Beside "pair diffusion": symbols and premises.
A is substitutional arsenic in germanium, V a vacancy, AV their nearest-neighbour pair. Write β = 1/(k_B T) and Q = −d ln D/dβ. E_f is the formation energy of V; E_b > 0 is the energy released when A and a distant V pair. E_m(AV) and E_m(V) are the activation energies of the diffusivities d_AV and d_V. Vacancies are the single channel, and pairing is in local equilibrium without vibrational entropy of binding. Energies, prefactors, charge states and Fermi level do not vary with temperature. The free-vacancy site fraction x_V is small and uniform, and no electric field acts.

Beside "injected vacancies": the problem.
Injection holds x_V at an assumed 10⁻⁸ at both 650 and 850 °C. A made-up reading at 650 °C is D_A = 10⁻¹⁵ cm²/s. The model assumes E_f = 2.4 eV, E_m(AV) = 1.2 eV and E_b = 0.6 eV. Find D_A at 850 °C.

WRONG ATTEMPT: do not use.
(1) D_A = 4 x_V exp(βE_b) d_AV.
(2) x_V = x₀ exp(−βE_f).
(3) Hence Q_A = E_f + E_m(AV) − E_b = 3 eV.
(4) With β₁ at 650 °C and β₂ at 850 °C, D_A(β₂) = D_A(β₁) exp[Q_A(β₁ − β₂)] = 8.25 × 10⁻¹³ cm²/s.

Beside (4): the symptom.
Solve (1) for x_V, using the reading to fix the prefactor of d_AV. The answer in (4) requires x_V = 2.15 × 10⁻⁶ at 850 °C, but injection holds it at 10⁻⁸.

Beside (2): the faulty line.
This is the equilibrium vacancy fraction. Injection has replaced that condition, so E_f has no place in the temperature dependence of x_V.

Beside (1): the mended derivation.
Each of the 4 sites next to A holds a vacancy with odds x_V exp(βE_b). The ratio of pairs to unpaired arsenic is therefore

p = C_AV/C_A = 4 x_V exp(βE_b).

Here p is 7.54 × 10⁻⁵ at 650 °C and 1.97 × 10⁻⁵ at 850 °C, so C_A may stand for the total arsenic. The flux is J = −d_AV ∇C_AV = −p d_AV ∇C_A, which gives D_A = p d_AV and

Q_A = E_m(AV) − E_b − d ln x_V/dβ.

At equilibrium the last term contributes +E_f:
Q_A = E_f + E_m(AV) − E_b.

At fixed x_V it vanishes:
Q_A = E_m(AV) − E_b = 0.600 eV.

The mended prediction at 850 °C is D_A = 3.83 × 10⁻¹⁵ cm²/s.

Beside "compared with self-diffusion": what cancels.
For the same vacancies, D_self = f x_V d_V with a constant correlation factor f. Thus Q_self = E_m(V) − d ln x_V/dβ, and

Q_A − Q_self = E_m(AV) − E_m(V) − E_b.

The difference holds at equilibrium and under injection alike, provided both diffusivities refer to the same x_V(T).

Beside the answer: size of the error.
The slip raises Q_A by E_f = 2.4 eV. Between 650 and 850 °C it multiplies the predicted D_A by exp[E_f(β₁ − β₂)] = 215, and the diffusion length √(D_A t) at equal time t by 14.7. These factors belong to the model with its assumed E_f.

Temperature runs from 650 to 850 °C, and both predictions of D_A start from the reading at 650 °C, with E_f = 2.4 eV, E_m(AV) = 1.2 eV and E_b = 0.6 eV held fixed. The mended curve, for x_V held at 10⁻⁸, rises by a factor of only 3.83, while the wrong one climbs by a factor of 825, so the gap between them widens steadily with temperature.

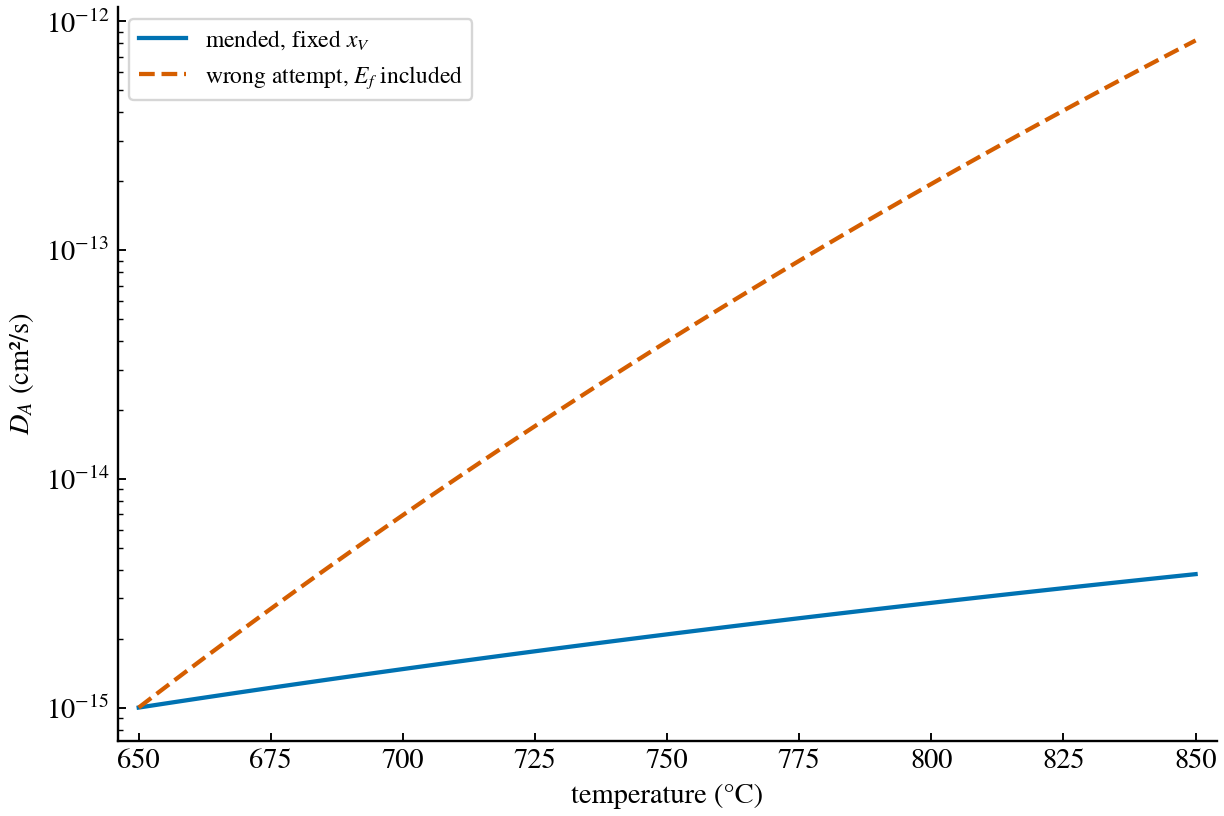

